Spectral representation and screening sum rule of the dynamically screened interaction U(ω)

1. Statement

Electrons in one atomic shell repel each other with a bare energy V and are coupled to a separate system that screens this repulsion. Under the premises P1 to P3 of Section 2, and with ħ = 1, the retarded screened interaction U has the following properties.

Spectral representation. For every complex frequency z with Im z > 0,

U(z) = V + (1/π) ∫₀^∞ dν [−Im U(ν)] 2ν/(z² − ν²).   (1)

At a real frequency ω, U(ω) is the limit z = ω + i0 taken from the upper half plane. The weight −Im U(ν) is non-negative for ν > 0.

Screening sum rule. The static interaction lies below the bare one by

Δ ≡ V − U(0) = −(2/π) ∫₀^∞ dν Im U(ν)/ν ≥ 0.   (2)

Single mode. If the screening system is one boson mode of frequency ω₀ > 0, coupled to the shell occupation n by λn(b + b†) with real λ, then

U(z) = V + 2λ²ω₀/(z² − ω₀²),   (3)

U(0) = V − 2λ²/ω₀.   (4)

Replacement of a spectrum by one mode. Let Δ > 0 and let M = −(2/π) ∫₀^∞ dν ν Im U(ν). The mode with

ω₀ = √(M/Δ),   λ² = Δω₀/2   (5)

has an interaction U₁, given by (3), with the same static value as U and the same leading approach to V at large imaginary frequency. For all ξ > 0 it obeys U₁(iξ) ≤ U(iξ).

2. Premises and conventions

Frequencies and energies have the same unit, since ħ = 1. An oscillating quantity varies as exp(−izt), and the Fourier transform of a function g(t) is ∫ dt g(t) exp(iωt). The step function θ(t) is 1 for t > 0 and 0 for t < 0.

P1. The Hamiltonian is

H = H_d + (V/2) n(n − 1) + H_s + nφ.   (6)

Here n is the number of electrons in the shell, summed over orbitals and spins, and V is real and independent of time. H_d contains the level energy ε of the shell and any hopping of its electrons to orbitals outside the screening system. The Hamiltonian H_s and the Hermitian operator φ act on the screening system and commute with the operators of the shell. The operator φ is the potential energy that the screening system produces for one shell electron. The shell electrons are not part of H_s, so their own polarisation is not included in U.

P2. In the remote past the screening system is in its non-degenerate ground state |0⟩. Its excited states |j⟩ have excitation energies ω_j > 0. The mean ⟨0|φ|0⟩ is absorbed into ε and is therefore zero. The response of φ is taken to first order in n.

P3. With φ_j = ⟨j|φ|0⟩, the sums Σ_j |φ_j|²/ω_j and Σ_j ω_j|φ_j|² are finite. For a continuous spectrum the sums stand for integrals. By the Cauchy–Schwarz inequality the square of Σ_j |φ_j|² is at most the product of these two sums, so ⟨0|φ²|0⟩ = Σ_j |φ_j|² is finite as well.

Definition of U. Adding one electron to a shell that holds n electrons raises the second term of (6) by Vn and the last term by φ. If the occupation is prescribed as a function n(t), the added electron therefore has the interaction energy

u(t) = V n(t) + ⟨φ(t)⟩.   (7)

For a component n(t) proportional to exp(−izt) with Im z > 0, which vanishes in the remote past, U(z) is the ratio u(t)/n(t). The static value U(0) is the limit of U(iξ) for ξ → 0 from above. It describes an occupation that is switched on arbitrarily slowly, as exp(ξt).

3. Proof

Step 1. The response is causal and real.

In the interaction picture φ(t) = exp(iH_s t) φ exp(−iH_s t), and the perturbation is n(t)φ(t). To first order the state of the screening system is

|ψ(t)⟩ = |0⟩ − i ∫ dt′ θ(t − t′) n(t′) φ(t′)|0⟩.

Form ⟨ψ(t)|φ(t)|ψ(t)⟩ and keep the terms linear in n. The correction to the ket gives −i⟨0|φ(t)φ(t′)|0⟩ under the integral, and the correction to the bra gives +i⟨0|φ(t′)φ(t)|0⟩. Both depend on the difference t − t′, because |0⟩ is stationary. The result is the Kubo formula

⟨φ(t)⟩ = ∫ dt′ D(t − t′) n(t′),   D(t) = −iθ(t) ⟨0|[φ(t), φ(0)]|0⟩.   (8)

The kernel D vanishes for t < 0, which expresses causality. It is real, because the commutator of two Hermitian operators has an imaginary expectation value. It is bounded, because the Cauchy–Schwarz inequality gives |D(t)| ≤ 2⟨0|φ²|0⟩.

Inserting n(t) ∝ exp(−izt) into (7) and (8) yields

U(z) = V + ∫₀^∞ dt D(t) exp(izt).   (9)

For Im z > 0 the factor exp(izt) decays exponentially while D stays bounded. The integral and its derivative with respect to z then converge, and U is analytic in the upper half plane. On the real axis U(ω) − V is the Fourier transform of the bounded function D, understood as a distribution, so that sharp spectral lines are admitted.

Step 2. The imaginary part of U determines the kernel.

Since D is real, the Fourier transform of D(−t) is the complex conjugate of that of D(t), and U(−ω) = U(ω)*. Hence Im U(ω) is odd in ω. Since V is real, the odd function K(t) = D(t) − D(−t) has the transform 2i Im U(ω). Invert this transform. The cosine part of the exponential drops out against the odd function Im U, and

K(t) = (i/π) ∫ dν Im U(ν) exp(−iνt) = (2/π) ∫₀^∞ dν Im U(ν) sin νt,

where the first integral runs over the whole real axis. Causality now enters: for t > 0 the term D(−t) is zero, so D(t) = θ(t)K(t). With the spectral weight

B(ν) = −Im U(ν)/π,   ν > 0,

this reads

D(t) = −2θ(t) ∫₀^∞ dν B(ν) sin νt.   (10)

Step 3. The weight is non-negative.

Insert the eigenstates of H_s between the two operators in (8). The ground state does not contribute, by P2, and

⟨0|φ(t)φ(0)|0⟩ = Σ_j |φ_j|² exp(−iω_j t).

The product in the opposite order is the complex conjugate. The commutator therefore has the expectation value −2i Σ_j |φ_j|² sin ω_j t, and

D(t) = −2θ(t) Σ_j |φ_j|² sin ω_j t.

The sine transform is unique, so comparison with (10) gives

B(ν) = Σ_j |φ_j|² δ(ν − ω_j) ≥ 0.   (11)

This proves the sign stated after (1). By P3 the three integrals of B(ν)/ν, B(ν) and νB(ν) over positive ν are finite.

Step 4. The spectral representation.

Insert (10) into (9). The total weight of B is finite and exp(izt) decays, so the double integral converges absolutely and the order of integration may be exchanged. Writing the sine as a difference of exponentials, the time integral is

−2 ∫₀^∞ dt exp(izt) sin νt = 1/(z − ν) − 1/(z + ν) = 2ν/(z² − ν²).

Therefore

U(z) = V + ∫₀^∞ dν B(ν) 2ν/(z² − ν²),   (12)

which is (1).

To reach the real axis, put z = ω + i0 with ω > 0 and use 1/(x + i0) = PV(1/x) − iπδ(x), where PV denotes the principal value. The term 1/(z + ν) is regular for positive ω and ν. The term 1/(z − ν) contributes the imaginary part −πB(ω), in agreement with the definition of B. At frequencies near which B is continuously differentiable, the real part is

Re U(ω) = V + PV ∫₀^∞ dν B(ν) 2ν/(ω² − ν²).

Step 5. The sum rule and the high-frequency limit.

On the imaginary axis, z = iξ with ξ > 0, equation (12) becomes

V − U(iξ) = ∫₀^∞ dν B(ν) 2ν/(ξ² + ν²).   (13)

The integrand is non-negative and grows as ξ decreases. By the monotone convergence theorem the limit ξ → 0 may be taken under the integral:

V − U(0) = 2 ∫₀^∞ dν B(ν)/ν = 2 Σ_j |φ_j|²/ω_j.

With B = −Im U/π this is the sum rule (2). Each excitation lowers the static interaction by twice its weight divided by its energy.

Next multiply (13) by ξ². The factor ξ²/(ξ² + ν²) increases to 1 as ξ grows, and the same theorem gives

ξ² [V − U(iξ)] → 2 ∫₀^∞ dν ν B(ν) = M   for ξ → ∞.   (14)

It follows from (13) and (14) that U(iξ) is real, rises monotonically from U(0) to V, and approaches V as V − M/ξ².

Step 6. One boson mode.

Take H_s = ω₀b†b and φ = λ(b + b†), with [b, b†] = 1. Acting on the ground state, φ gives λ times the state with one quantum, whose excitation energy is ω₀. The sums in P3 have a single term, and (11) becomes

B(ν) = λ² δ(ν − ω₀).   (15)

Inserting (15) into (12) gives (3), and inserting it into (2) gives (4).

For this system the response is linear at any coupling strength. The Heisenberg equation from (6) is i db/dt = ω₀b + λn. For X = b + b† and Y = i(b† − b) it gives dX/dt = ω₀Y and dY/dt = −ω₀X − 2λn, hence

d²X/dt² + ω₀²X = −2λω₀n.

This equation is linear in X and n. For n ∝ exp(−izt), the mean value that vanishes in the remote past is ⟨X⟩ = 2λω₀n/(z² − ω₀²). Then ⟨φ⟩ = λ⟨X⟩ in (7) reproduces (3) without an expansion in λ.

On the real axis, away from the pole, (3) and (4) combine to

U(ω) = V [ω² − ω₀²U(0)/V]/(ω² − ω₀²).

For 0 < U(0) < V the interaction thus falls from U(0) as ω increases from zero and changes sign at ω = ω₀√(U(0)/V). It is attractive between this frequency and ω₀, and it exceeds V above ω₀.

Step 7. Integrating out the mode.

The same function appears when n is a quantum variable instead of a prescribed one. In the coherent-state path integral at inverse temperature β, the part of the action that contains the boson is

S_b = ∫ dτ [b*(∂/∂τ + ω₀)b + λn(b + b*)],

with τ running from 0 to β. The occupation n(τ) is bilinear in the fermion fields and commutes with all fields. Expand b(τ) = (1/√β) Σ_l b_l exp(−iξ_l τ), and n(τ) in the same way, with the bosonic Matsubara frequencies ξ_l = 2πl/β for all integers l. With A_l = ω₀ − iξ_l,

S_b = Σ_l [A_l b_l* b_l + λ(n_(−l) b_l + b_l* n_l)].

Completing the square in each term gives

S_b = Σ_l A_l (b_l* + λn_(−l)/A_l)(b_l + λn_l/A_l) − λ² Σ_l n_(−l) n_l/A_l.

The Gaussian integrals over the shifted variables converge because Re A_l = ω₀ > 0. They yield the partition function of the free oscillator, which does not depend on n. The last sum remains as a contribution to the action of the electrons. The product n_(−l) n_l is even in l, so 1/A_l may be replaced by its even part ω₀/(ω₀² + ξ_l²). The contribution is then

S_ret = (1/2) Σ_l n_(−l) [−2λ²ω₀/(ξ_l² + ω₀²)] n_l.   (16)

The bracket is U(z) − V of (3) at z = iξ_l. Added to the instantaneous repulsion V, it makes U(iξ_l) the kernel of the density interaction in the shell. This function has the same form at every temperature.

Step 8. The static value is a charging energy.

Let H_d = εn, so that there is no hopping and n has a fixed integer value N. The shifted operator a = b + λN/ω₀ obeys [a, a†] = 1, and

ω₀b†b + λN(b + b†) = ω₀a†a − λ²N²/ω₀.

The lowest energy with N electrons belongs to the vacuum of a. Using N² = N(N − 1) + N, it is

E_N = (ε − λ²/ω₀) N + (1/2)(V − 2λ²/ω₀) N(N − 1).

The mode lowers the level by λ²/ω₀. The second difference of the energy is

E_(N+1) + E_(N−1) − 2E_N = V − 2λ²/ω₀,

which derives (4) a second time, from energy eigenvalues.

Step 9. Replacing a spectrum by one mode.

For the single mode (15), the two integrals in (2) and (14) are Δ = 2λ²/ω₀ and M = 2λ²ω₀. Requiring them to equal the values of a given spectrum, and taking their ratio, gives ω₀² = M/Δ and then λ² = Δω₀/2. This is (5).

To prove the inequality, define p(ν) = 2B(ν)/(νΔ). By (11) and (2) it is non-negative and has unit integral, so it is a probability density. The mean of ν² under p is M/Δ = ω₀². Equation (13) takes the form

V − U(iξ) = Δ ∫₀^∞ dν p(ν) ν²/(ν² + ξ²).

The function σ/(σ + ξ²) is concave for σ > 0, since its second derivative is −2ξ²/(σ + ξ²)³. Jensen's inequality, applied with σ = ν², gives

V − U(iξ) ≤ Δω₀²/(ω₀² + ξ²) = V − U₁(iξ).

Hence U₁(iξ) ≤ U(iξ), and the proof is complete.

4. Illustration: a 3d shell screened by free-electron plasmons

Consider a model 3d metal of the kind of Ni and Cu. Its lattice is face-centred cubic, with four atoms per cubic cell and an assumed lattice constant of 0.36 nm. Each atom contributes an assumed 1 electron to a free-electron fluid on a rigid, uniform neutralising background. The shell has a Slater 3d orbital with radial part proportional to r² exp(−ζr) and an assumed exponent ζ = 70 nm⁻¹. All numbers below are properties of this model, not measured properties of either metal. SI units are used for the charge, with κ = e²/(4πε₀), and frequencies are quoted as energies.

Bare interaction. Each shell electron is given the spherically averaged, normalised density

f(r) = (2ζ)⁷ r⁴ exp(−2ζr)/(4π·6!).

Its Fourier transform is F(q) = ∫₀^∞ dr 4πr² f(r) sin(qr)/(qr). With x = q/(2ζ), the radial integral is the imaginary part of an elementary exponential integral:

F = Im[(1 + ix)⁶]/[6x(1 + x²)⁶] = [1 − (10/3)x² + x⁴]/(1 + x²)⁶.

The Coulomb interaction has the transform v_q = 4πκ/q². The repulsion of two such densities is therefore

V = ∫ d³q v_q F(q)²/(2π)³ = (2κ/π) ∫₀^∞ dq F(q)².   (17)

Expand the square of the numerator of F and use

∫₀^∞ dx x^(2j)/(1 + x²)¹² = Γ(j + 1/2) Γ(23/2 − j)/[2Γ(12)]

for j = 0 to 4. The five terms add up to V = 793κζ/(3·2¹⁰).

Screening fluid. Let the fluid have the mean density ρ₀, the electron mass m and the Fermi energy E_F = (3π²ρ₀)^(2/3)/(2m). As a premise of the model, its density change δρ and velocity field v obey the linearised continuity and force equations

∂δρ/∂t + ρ₀ ∇·v = 0,   m ∂v/∂t = −∇[w + (2E_F/(3ρ₀)) δρ].

The second term in the bracket is the change of the local Fermi energy, which varies as the 2/3 power of the density. The first term is the electrostatic energy of an electron, with the Fourier components w_q = v_q[δρ_q + F(q)n]. Take the time derivative of the first equation and insert the divergence of the second. For a time dependence exp(−izt) this gives

(z² − ω_q²) δρ_q = ω_p² F(q) n,

where

ω_q² = ω_p² + s²q²,   ω_p² = ρ₀e²/(ε₀m),   s² = 2E_F/(3m).

The induced potential energy of a shell electron is ⟨φ⟩ = ∫ d³q v_q F(q) δρ_q/(2π)³. By (7),

U(z) = V + (2κ/π) ∫₀^∞ dq F(q)² ω_p²/(z² − ω_q²).   (18)

This is a sum of terms of the form (3), one for each plasmon. The plasmons in an interval dq together have λ² = κω_p²F(q)² dq/(πω_q). Add their lines (15) and use dω_q/dq = s²q/ω_q. The spectral weight is zero below ω_p, and above it

B(ν) = κω_p² F(q_ν)²/(πs²q_ν),   q_ν = √(ν² − ω_p²)/s.   (19)

Setting z = 0 in (18) and using (17) gives, with the screening wave number k = ω_p/s,

U(0) = (2κ/π) ∫₀^∞ dq F(q)² q²/(q² + k²).   (20)

Comparison with (17) shows that 0 < U(0) < V. The limit (14) applied to (18) gives M = Vω_p². Both Δ and M are finite, so P3 is satisfied. By (5) the equivalent single mode has the frequency ω₀ = ω_p√(V/Δ), which lies above ω_p.

Values. The assumed parameters give ρ₀ = 8.57 × 10²² cm⁻³, E_F = 7.09 eV, ω_p = 10.87 eV and k = 18.1 nm⁻¹. The bare interaction is V = 26.02 eV.

The wave-number integral (20) gives U(0) = 10.76 eV. The frequency integral (2) over the spectrum (19) gives Δ = 15.26 eV, which equals V − U(0), as the sum rule requires. The plasmons remove 58.6 percent of the bare repulsion in the static limit.

The equivalent mode (5) has ω₀ = 14.20 eV and λ = 10.41 eV, and (4) returns the same U(0). The table compares the interaction (18) of the whole plasmon band with that of the single mode at imaginary frequencies. All entries are in eV.

ξ | U(iξ), plasmon band | U₁(iξ), single mode
0 | 10.76 | 10.76
5 | 12.77 | 12.45
10 | 16.39 | 15.82
20 | 21.25 | 20.91
50 | 24.91 | 24.88

Both columns rise from the common static value toward V = 26.02 eV, as shown in Step 5. At each non-zero frequency the single mode lies below the plasmon band, as shown in Step 9.

A narrow gap, 0.57 eV at ξ = 10 eV, opens between the curves U(iξ) of the plasmon band and U₁(iξ) of the single mode, plotted for ω_p = 10.87 eV and ζ = 70 nm⁻¹. It closes at both ends, because (5) matches the static value and the approach to V, and it stays small compared with the total rise Δ = 15.26 eV. The single mode completes half of this rise at ξ = ω₀ = 14.20 eV.

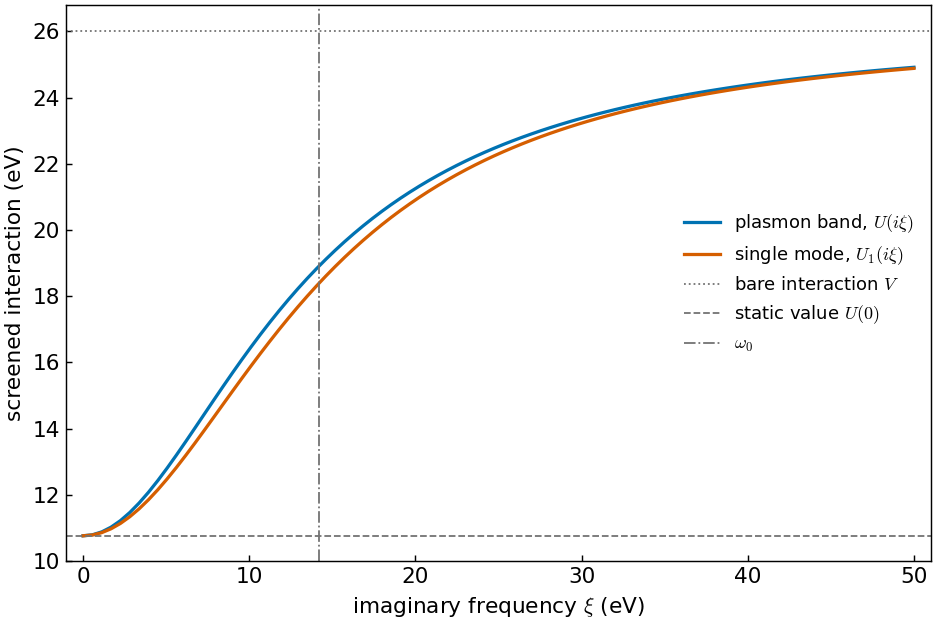

